# Slope bounds for any mixture of first-order defect reactions

Let $P(t)$ be the expected fraction of interface bonds broken after a stress time $t$. If every bond breaks independently, irreversibly and at its own constant rate, then for every distribution of the rates

$$\frac{d\ln P}{d\ln t}\le 1,\qquad \frac{dP}{d\ln t}\le \frac1e .$$

The first bound needs no knowledge of the total bond density; the second does. A curve that breaks either bound contradicts at least one premise below.

## Premises and conventions

The setting is hot-carrier stress of a FinFET. A known areal density $N_0$ of breakable bonds lies at the gated fin surface, and $N(t)$ is the density of broken bonds.

1. **Counting.** The measurement yields $N(t)$, and $P$ is the expected value of $N/N_0$.
2. **Start.** All $N_0$ bonds are intact at $t=0$, the moment the stress begins.
3. **Kinetics.** Bond $i$, while intact, breaks with probability $k_i\,dt$ in the interval $dt$. The rate $k_i\ge 0$ depends neither on time nor on the other bonds. A broken bond stays broken.
4. **Mixture.** The rates have a probability distribution $\mu$ on $[0,\infty)$, discrete or continuous, with some weight at $k>0$.

## Step 1: the reacted fraction

The probability $S$ that a bond of rate $k$ is still intact obeys $dS/dt=-kS$ with $S(0)=1$, so $S=e^{-kt}$. Averaging the broken probability over all bonds gives

$$P(t)=\int \left(1-e^{-kt}\right)d\mu(k).$$

## Step 2: two elementary inequalities

Define $f(x)=x\,e^{-x}$ for $x\ge 0$.

**Maximum of $f$.** The derivative $f'(x)=(1-x)e^{-x}$ is positive for $x<1$ and negative for $x>1$. Hence $f(x)\le f(1)=1/e$, with equality only at $x=1$.

**Comparison with $1-e^{-x}$.** Let $g(x)=1-e^{-x}-x\,e^{-x}$. Then $g(0)=0$ and $g'(x)=x\,e^{-x}>0$ for $x>0$. Hence $f(x)\le 1-e^{-x}$, strictly for $x>0$.

## Step 3: the slope as an average

Differentiation may be taken inside the integral. For all $t\ge t_0>0$ the differentiated integrand satisfies

$$0\le k\,e^{-kt}\le k\,e^{-kt_0}=\frac{f(kt_0)}{t_0}\le\frac{1}{e\,t_0}.$$

This constant is integrable because $\mu$ has total weight 1, so dominated convergence applies. With $d/d\ln t=t\,d/dt$,

$$\frac{dP}{d\ln t}=\int kt\,e^{-kt}\,d\mu(k)=\int f(kt)\,d\mu(k).$$

## Step 4: the two bounds

Integrating $f(kt)\le 1/e$ over $\mu$ gives

$$\frac{dP}{d\ln t}\le\frac1e .$$

Integrating $f(kt)\le 1-e^{-kt}$ gives $dP/d\ln t\le P$. Premise 4 makes $P>0$ for $t>0$, so division by $P$ is allowed:

$$\frac{d\ln P}{d\ln t}=\frac1P\frac{dP}{d\ln t}\le 1 .$$

Neither constant can be lowered. For a single rate $k$ and $x=kt$, the logarithmic slope is $x/(e^x-1)$, which tends to 1 as $x\to0$, and $dP/d\ln t$ equals $1/e$ at $x=1$.

A spread of rates gives a concrete check. For the density $\tau e^{-k\tau}$ with a time constant $\tau$,

$$P=\frac{t}{t+\tau},\qquad \frac{d\ln P}{d\ln t}=\frac{\tau}{t+\tau}<1,\qquad \frac{dP}{d\ln t}=\frac{t\tau}{(t+\tau)^2}\le\frac14<\frac1e .$$

## Step 5: bounds for two readings

Data come at separate times, so take $t_2=r\,t_1$ with $r>1$, and write $P_1=P(t_1)$, $P_2=P(t_2)$. Integrating the first bound over $\ln t$ gives

$$\frac{P_2}{P_1}\le r .$$

For the increment, use Step 1 directly:

$$P_2-P_1=\int\left(e^{-x}-e^{-rx}\right)d\mu(k),\qquad x=kt_1 .$$

The derivative of the integrand with respect to $x$ is $-e^{-x}+r\,e^{-rx}$. It changes from positive to negative at $x^*=\ln r/(r-1)$, which is therefore the maximum. There $e^{-rx^*}=e^{-x^*}/r$ and $e^{-x^*}=r^{-1/(r-1)}$, so

$$P_2-P_1\le B(r)=(r-1)\,r^{-r/(r-1)} .$$

A single rate $k=x^*/t_1$ attains $B(r)$. Integrating the bound $1/e$ over $\ln t$ for that same single rate shows $B(r)<(\ln r)/e$, because its slope equals $1/e$ at one instant only. The increment test with $B(r)$ is thus sharper than the averaged slope test.

## What a violation establishes

A violation shows that the premises cannot all hold. It does not say which one fails. Each of the following changes can break a bound:

- **Serial steps.** Two successive steps of equal rate $k$ give $P=1-(1+x)e^{-x}$ with $x=kt$. The logarithmic slope tends to 2 at early times, and $dP/d\ln t=x^2e^{-x}$ peaks at $4/e^2=$ 0.541, above $1/e=$ 0.368.
- **Feedback.** Let the common rate be $k_0(1+bP)$, so that $dP/dt=k_0(1+bP)(1-P)$. With $x=k_0t$, the early expansion is $P=x+\tfrac12(b-1)x^2+\dots$, and the logarithmic slope is $1+\tfrac12(b-1)x+\dots$. It exceeds 1 at early times if $b>1$.
- **Changing rates.** A common rate $m\,t^{m-1}/\tau^m$ with $m>1$ gives $P=1-e^{-y}$ with $y=(t/\tau)^m$. The logarithmic slope tends to $m$ at early times, and $dP/d\ln t=m\,y\,e^{-y}$ peaks at $m/e$.
- **Wrong clock.** If the clock starts a time $t_0$ before the stress, a single rate gives $P=1-e^{-k(t-t_0)}$. Its logarithmic slope diverges as $t$ approaches $t_0$ from above.
- **Wrong readout.** A signal proportional to $P^2$ has twice the logarithmic slope of $P$.
- **Wrong bond density.** Too small an $N_0$ inflates the increment of $N/N_0$, but leaves the ratio $P_2/P_1$ unchanged.

Recovery at a constant rate does not belong on this list. If a bond breaks at rate $k$ and heals at rate $k'$, with $k+k'>0$, its broken probability is

$$\frac{k}{k+k'}\left(1-e^{-(k+k')t}\right).$$

This is the earlier form with rate $k+k'$ and a weight no larger than 1. The inequalities of Step 2 survive multiplication by that weight, so both bounds still hold.

## Numerical illustration: a FinFET array

Consider a model array of 1000 fins under constant hot-carrier stress. Each fin has a gated perimeter of 80 nm and a gate length of 20 nm. The given bond density is $N_0=$ 5 × 10¹² cm⁻². The given readings, taken as exact counts over the whole array, are:

| Stress time (s) | Broken bonds $N$ (cm⁻²) | $N/N_0$ |
|---|---|---|
| 1000 | 2.0 × 10¹² | 0.400 |
| 2000 | 3.5 × 10¹² | 0.700 |

**Ratio test.** The mean logarithmic slope is $\ln(P_2/P_1)/\ln r=$ 0.807. This is below 1, so $P_2/P_1<r$ and the readings pass the ratio test.

**Increment test.** The fraction rises by 0.300, while for $r=$ 2 the largest permitted rise is $B(r)=$ 0.250. The mean slope per unit of $\ln t$ is 0.433, also above $1/e$. The readings fail the increment test although they pass the ratio test.

The two upper limits on $P_2$ cross at $P_1=$ 0.250, with the ratio bound stricter to the left and the increment bound stricter to the right. The lines show $rP_1$ and $P_1+B(r)$ against $P_1$ for fixed $r=$ 2, together with the given pair of readings. That pair lies below the ratio line but above the increment line.

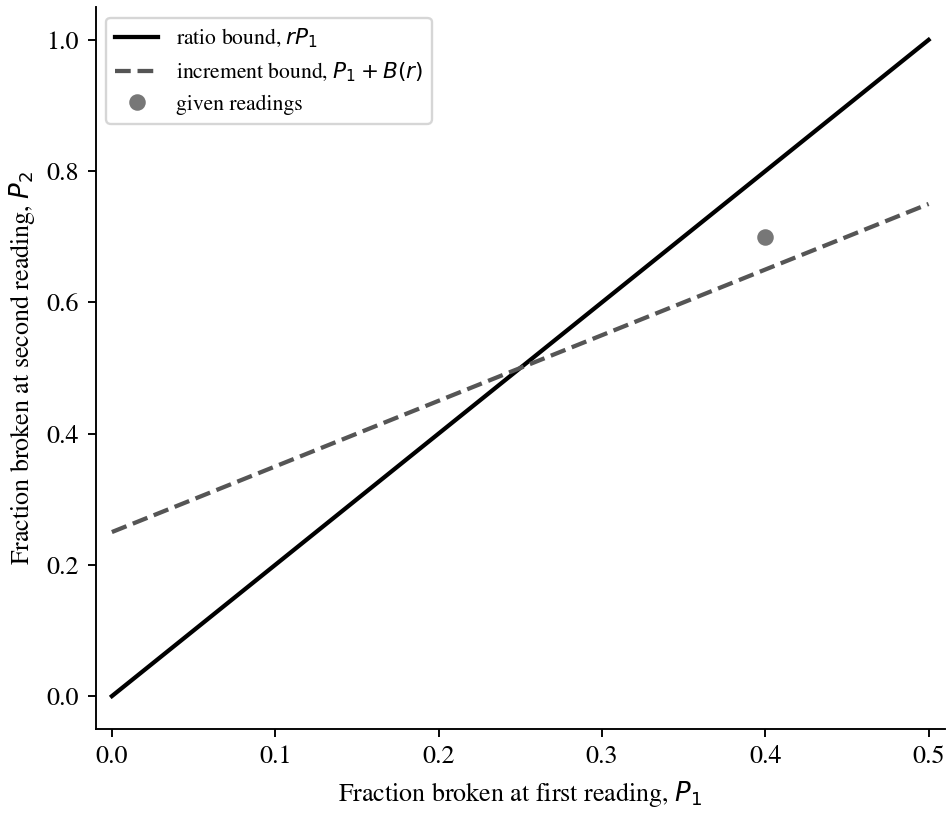

**Counting noise.** The bounds concern expected values, so chance must be checked. Let $n$ be the number of bonds counted. Under the premises, bond $i$ breaks between the two readings with some probability $q_i$, independently of the others. The variance of the observed increment is

$$\frac1{n^2}\sum_i q_i(1-q_i)\le\frac1{4n}.$$

Its mean is at most $B(r)$. By Chebyshev's inequality, the probability of an increment exceeding $B(r)$ by $\delta$ or more is at most $1/(4n\delta^2)$. Here $\delta=$ 0.0500, and the array holds $n=$ 80000 bonds, which gives a probability of at most 0.00125. For one fin with 80 bonds the same expression is 1.25; being above 1, it excludes nothing. The array average is what gives this test its force.

**Reading the result.** The increment could be reconciled with constant independent rates if the bond density were at least

$$N_0^{\min}=\frac{N(t_2)-N(t_1)}{B(r)},$$

which is 6.00 × 10¹² cm⁻², above the given 5 × 10¹² cm⁻². If the bond density, the clock, the intact start and the readout are all established, and breaks are irreversible, premise 3 fails in its remaining part, apart from the chance bounded above. The break rate of an intact bond then depends on its own history (serial steps), on the other bonds (feedback) or on time (changing rates).